# The smallest silica grain that can strike a screen wire

## Problem

Air approaches a screen wire of diameter 100 µm at right angles, with speed $U$ = 10 m/s. Treat the wire as an isolated, infinitely long cylinder of radius $a$ = 50 µm, and the air as a steady, incompressible potential flow without circulation. The air has an assumed viscosity $\mu$ = 1.8 × 10⁻⁵ Pa s, which enters the drag on the dust but not the flow field. The silica dust is modelled as spheres of diameter $d$ with an assumed density $\rho_p$ = 2000 kg/m³. All numerical results belong to this model.

A grain feels Stokes drag and no other force, and it does not disturb the air. It is released at a finite distance from the wire with the local air velocity. It counts as a point: it strikes the wire if its centre reaches the surface in a finite time.

**(a)** With $\tau$ the relaxation time of a grain, show that some grains strike the wire if and only if $\mathrm{St}=\tau U/a$ exceeds $1/8$.

**(b)** Find the critical diameter. Decide whether grains of diameter 0.2 µm, 0.3 µm and 0.5 µm can strike, and find the critical air speed for each.

**(c)** Replace the flow by its linear form near the front stagnation point. Release the largest grain on the stagnation line at a gap $y_0$ = 5 µm, and find its flight time and impact speed.

**(d)** Find the critical diameter and the three verdicts again when the drag is divided by a slip factor $C=1+\ell/d$, with an assumed length $\ell$ = 0.16 µm.

## Solution

### 1. Beside "Stokes number": which time, and which length

A grain of mass $\pi\rho_p d^3/6$ and velocity $\mathbf v$, in air of local velocity $\mathbf u$, feels the force $3\pi\mu d\,(\mathbf u-\mathbf v)$. Dividing Newton's law by $3\pi\mu d$ gives

$$\tau\,\frac{d\mathbf v}{dt}=\mathbf u-\mathbf v,\qquad \tau=\frac{\rho_p d^2}{18\mu}. \tag{1}$$

The unit of $\tau$ is (kg m⁻³)(m²)/(kg m⁻¹ s⁻¹) = s. A grain launched at speed $U$ into still air slows as $Ue^{-t/\tau}$ and coasts a distance $\tau U$. The Stokes number $\mathrm{St}=\tau U/a$ compares this distance with the **radius** of the wire. A Stokes number built on the diameter is half as large, so the same threshold reads $1/16$ in that convention.

### 2. Beside the flow field: an equation for the gap

Let $r$ be the distance from the centre of the wire, and measure the angle $\theta$ from the upstream direction. The potential $\phi=-U(r+a^2/r)\cos\theta$ satisfies Laplace's equation, and $\mathbf u=\nabla\phi$ has the components

$$u_r=-U\left(1-\frac{a^2}{r^2}\right)\cos\theta,\qquad u_\theta=U\left(1+\frac{a^2}{r^2}\right)\sin\theta. \tag{2}$$

This flow is uniform far away and has $u_r=0$ on the wire, as required.

Whether a grain strikes is a question about $r(t)$. The radial acceleration is $\ddot r-r\dot\theta^2$, so the radial component of (1) is $\tau(\ddot r-r\dot\theta^2)=u_r-\dot r$. Introduce the dimensionless gap $h=(r-a)/a$ and the dimensionless time $s=Ut/a$, and let a prime mean $d/ds$. Division by $U$ gives

$$\mathrm{St}\,h''+h'+f(h)\cos\theta=\mathrm{St}\,(1+h)\,\theta'^2,\qquad f(h)=1-\frac{1}{(1+h)^2}. \tag{3}$$

The stagnation line is the half-line $\theta=0$. There $u_\theta=0$, so a grain released on it with the air velocity stays on it and obeys

$$\mathrm{St}\,h''+h'+f(h)=0. \tag{4}$$

### 3. Beside "1/8": where the number comes from

As $h\to0$, the ratio $f(h)/h$ tends to 2. In the linear form of the flow, air at a gap $y=ah$ therefore moves towards the wall at the speed $Gy$, with the strain rate $G=2U/a$ = 4.00 × 10⁵ s⁻¹. Equation (4) becomes that of a damped oscillator:

$$\mathrm{St}\,h''+h'+2h=0. \tag{5}$$

Both the damping term and the restoring term come from the drag: the first from the velocity of the grain, the second from that of the air. The trial solution $e^{-ks}$ gives $\mathrm{St}\,k^2-k+2=0$, with the roots

$$k_1=\frac{1-\sqrt{1-8\,\mathrm{St}}}{2\,\mathrm{St}},\qquad k_2=\frac{1+\sqrt{1-8\,\mathrm{St}}}{2\,\mathrm{St}}. \tag{6}$$

They are real for $\mathrm{St}\le1/8$. For $\mathrm{St}>1/8$ they are $\gamma\mp i\omega$, where

$$\gamma=\frac{1}{2\,\mathrm{St}},\qquad \omega=\gamma\varepsilon,\qquad \varepsilon=\sqrt{8\,\mathrm{St}-1}. \tag{7}$$

The motion is then underdamped, and $h$ passes through zero. In dimensional terms the condition is $4\tau G>1$. The 8 is thus the product of the 4 in the discriminant of a quadratic and the 2 in the strain rate.

### 4. Beside "overdamped": why real roots are not yet a proof

For $\mathrm{St}<1/8$, the solution of (5) with initial values $h_0>0$ and $h_0'$ is

$$h=\frac{(h_0'+k_2h_0)\,e^{-k_1s}-(h_0'+k_1h_0)\,e^{-k_2s}}{k_2-k_1}.$$

The first term decays more slowly and sets the sign at late times. If $h_0'+k_2h_0<0$, that sign is negative: an overdamped grain thrown hard enough at the wall does reach it.

A proof must therefore show that the outer flow cannot deliver a grain with so high a speed. It must also cover the grains off the stagnation line, which (5) does not describe. The quantity to follow is $w=h'+k_2h$.

### 5. Beside "cannot reach": every trajectory at once

Rearrange the full equation (3) so that its left side is that of (5):

$$\mathrm{St}\,h''+h'+2h=g,$$

$$g=\bigl[2h-f(h)\bigr]+f(h)\,(1-\cos\theta)+\mathrm{St}\,(1+h)\,\theta'^2. \tag{8}$$

None of the three terms of $g$ is negative while $h\ge0$. The first is

$$2h-f(h)=\frac{h^2(3+2h)}{(1+h)^2}\ge0,$$

which says that the air on the stagnation line approaches no faster than its linear form. The second is the reduction of the inward air speed off that line. The third is the centrifugal term.

Now let $\mathrm{St}\le1/8$. By (6), $k_1+k_2=1/\mathrm{St}$ and $k_1k_2=2/\mathrm{St}$, so (8) factorises:

$$w'+k_1w=\frac{g}{\mathrm{St}}\ge0.$$

Hence $we^{k_1s}$ does not decrease while the grain is outside the wire. At release the grain has the air velocity, so $h_0'=-f(h_0)\cos\theta_0\ge-2h_0$. Since $k_2\ge1/(2\,\mathrm{St})\ge4$, the initial value of $w$ is at least $(k_2-2)h_0$, which is positive.

It follows that $w$ stays positive. But $we^{k_2s}$ is the derivative of $he^{k_2s}$, and therefore

$$h(s)\ge h_0\,e^{-k_2s}>0. \tag{9}$$

A first contact at a finite time would contradict (9). **No grain strikes when $\mathrm{St}\le1/8$**, wherever it is released. The argument includes the critically damped case $k_1=k_2=4$.

### 6. Beside "exceeds": the converse in the full flow

Take a grain on the stagnation line, and suppose that it never strikes. Its $h'$ is negative at release and cannot rise to zero, because at $h'=0$ equation (4) gives $h''=-f/\mathrm{St}<0$. The gap therefore decreases towards a limit $h_\infty\ge0$.

Equation (4) can be written $(\mathrm{St}\,h'+h)'=-f(h)$. If $h_\infty$ were positive, the right side would stay below $-f(h_\infty)<0$. Then $h'$ would fall without bound, which is impossible while $h$ stays positive. So $h\to0$, and $f/h\to2$.

Define the fractional closing rate $q=-h'/h$, which is finite as long as $h>0$. Differentiating it and using (4) gives

$$q'=(q-\gamma)^2+\frac{1}{\mathrm{St}}\left(\frac{f(h)}{h}-\frac{1}{4\,\mathrm{St}}\right).$$

For $\mathrm{St}>1/8$ the last term tends to $(8\,\mathrm{St}-1)/(4\,\mathrm{St}^2)=\omega^2>0$, so from some moment on it exceeds $\omega^2/4$. From that moment $q$ runs to infinity in a dimensionless time shorter than

$$\int_{-\infty}^{\infty}\frac{dq}{(q-\gamma)^2+\omega^2/4}=\frac{2\pi}{\omega}.$$

This contradicts the supposition that $h$ stays positive. **The grain on the stagnation line strikes when $\mathrm{St}>1/8$**, which completes part (a).

Its impact speed is not zero, because $h=h'=0$ is a rest point of (4), and by the uniqueness of solutions a rest point cannot be reached in a finite time. 

### 7. Beside the data: from a Stokes number to a grain size

For part (b), the threshold $\mathrm{St}=1/8$ fixes a critical relaxation time:

$\tau_c=a/(8U)$ = (5.00 × 10⁻⁵ m)/(8 × 10 m/s) = 6.25 × 10⁻⁷ s.

Inserting $\tau$ from (1) and solving, first for the diameter and then for the speed, gives

$$d_c=\frac32\sqrt{\frac{\mu a}{\rho_pU}},\qquad U_c=\frac{a}{8\tau}=\frac{9\mu a}{4\rho_pd^2}. \tag{10}$$

With 1 Pa s = 1 kg m⁻¹ s⁻¹, the quantity under the root is an area:

$\mu a/(\rho_pU)$ = (1.8 × 10⁻⁵ Pa s)(5.00 × 10⁻⁵ m)/[(2000 kg/m³)(10 m/s)] = 4.50 × 10⁻¹⁴ m².

The critical diameter is **$d_c$ = 0.318 µm**. By (10), halving it takes four times the air speed or a wire of one quarter the radius. The three grains give:

| $d$ (µm) | $\tau$ (s) | St | $U_c$ (m/s) | Can strike at 10 m/s? |
|---|---|---|---|---|
| 0.2 | 2.47 × 10⁻⁷ | 0.0494 | 25.3 | no |
| 0.3 | 5.56 × 10⁻⁷ | 0.111 | 11.2 | no |
| 0.5 | 1.54 × 10⁻⁶ | 0.309 | 4.05 | yes |

### 8. Beside "underdamped": how hard the grain lands

Part (c) takes (5) as the equation of motion, with $h_0=y_0/a$ and $h_0'=-2h_0$. Put $\delta=2\arctan\varepsilon$. Since (7) gives $\gamma=4/(1+\varepsilon^2)$, this angle has $\sin\delta=\omega/2$ and $\cos\delta=(\gamma-2)/2$. The solution that meets both initial conditions is then

$$h=\frac{2h_0}{\omega}\,e^{-\gamma s}\sin(\omega s+\delta).$$

Its first zero lies at $\omega s=\pi-\delta$, where $h'=-2h_0e^{-\gamma s}$. Because $\gamma s=t/(2\tau)$, the flight time and the impact speed are

$$t_*=2\tau\,\frac{\pi-2\arctan\varepsilon}{\varepsilon},\qquad v_*=v_0\,e^{-t_*/(2\tau)}, \tag{11}$$

where $v_0=Gy_0$ is the speed at release.

For the 0.5 µm grain, $\varepsilon$ = 1.21 and $v_0$ = (4.00 × 10⁵ s⁻¹)(5.00 × 10⁻⁶ m) = 2 m/s. Equation (11) gives **$t_*$ = 3.51 × 10⁻⁶ s** and **$v_*$ = 0.641 m/s**.

As St falls towards $1/8$, $\varepsilon$ tends to zero and $t_*/(2\tau)-\pi/\varepsilon$ tends to $-2$. In the linear flow the flight time therefore diverges, and

$$\frac{v_*}{v_0}\sim\exp\left(2-\frac{\pi}{\sqrt{8\,\mathrm{St}-1}}\right).$$

The impact speed vanishes faster than any power of $\mathrm{St}-1/8$. At $\mathrm{St}=1/7$, equation (11) gives $v_*/v_0$ = 0.00166.

### 9. Beside "Stokes drag": what slip changes

The proofs in comments 5 and 6 use a drag linear in $\mathbf u-\mathbf v$ with a constant $\tau$. They do not use the dependence of $\tau$ on $d$. The slip factor of part (d) thus leaves the threshold at $1/8$ and changes the relaxation time to

$$\tau=\frac{\rho_pd^2C}{18\mu}=\frac{\rho_p(d^2+\ell d)}{18\mu}.$$

Setting this equal to $\tau_c$ gives $d^2+\ell d=d_c^2$, whose positive root is

$$d_{c,\mathrm{slip}}=\frac{\sqrt{\ell^2+4d_c^2}-\ell}{2}. \tag{12}$$

With $\ell$ = 0.16 µm and $d_c$ = 0.318 µm, the result is **$d_{c,\mathrm{slip}}$ = 0.248 µm**. The Stokes numbers of the three grains, in order of size, become 0.0889, 0.170 and 0.407. The smallest still cannot strike and the largest still can, while the 0.3 µm grain now lies above the threshold.

The curve with slip crosses the threshold $\mathrm{St}=1/8$ at 0.248 µm, to the left of the crossing without slip at 0.318 µm. Both curves give the Stokes number against the grain diameter for $U$ = 10 m/s and $a$ = 50 µm, the upper one with $\ell$ = 0.16 µm. Of the three grains marked on each curve, only the 0.3 µm grain lies between the two crossings, so only its verdict changes.

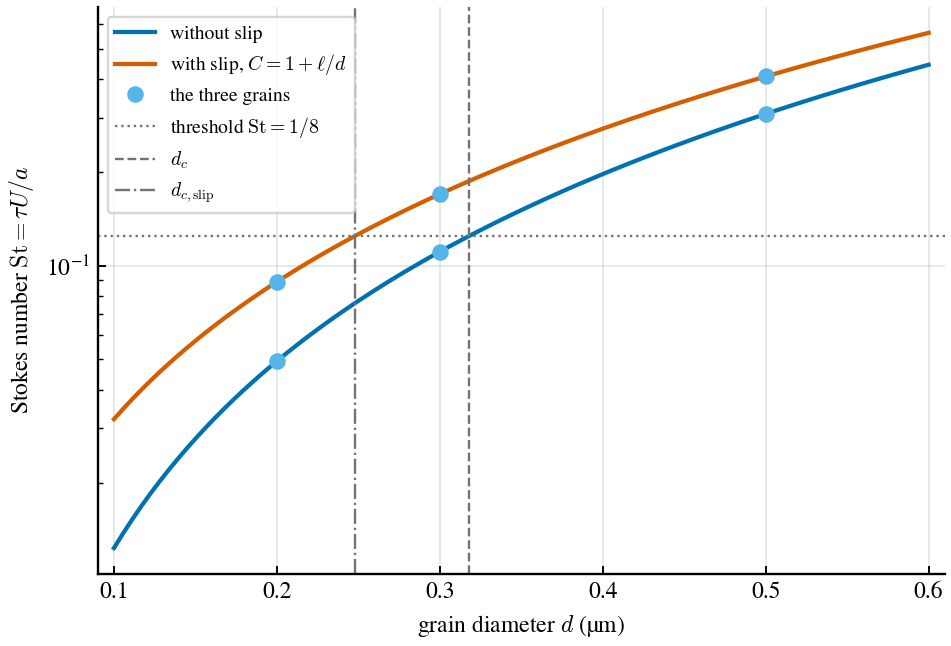

### 10. Beside "point particle": what the threshold rests on

The first step of comment 6 showed, without using the value of St, that a grain on the stagnation line either strikes or has $h\to0$. In both cases it passes every positive gap smaller than its initial one in a finite time. If the equation of motion is kept but contact is counted when the centre comes within $d/2$ of the surface, such a grain touches the wire at every Stokes number. The threshold therefore depends on the rule that the centre must reach $r=a$.

The criterion $\tau U/a>1/8$ holds under the premises used: that contact rule, the potential flow (2), a linear drag as the sole force, and release with the local air velocity.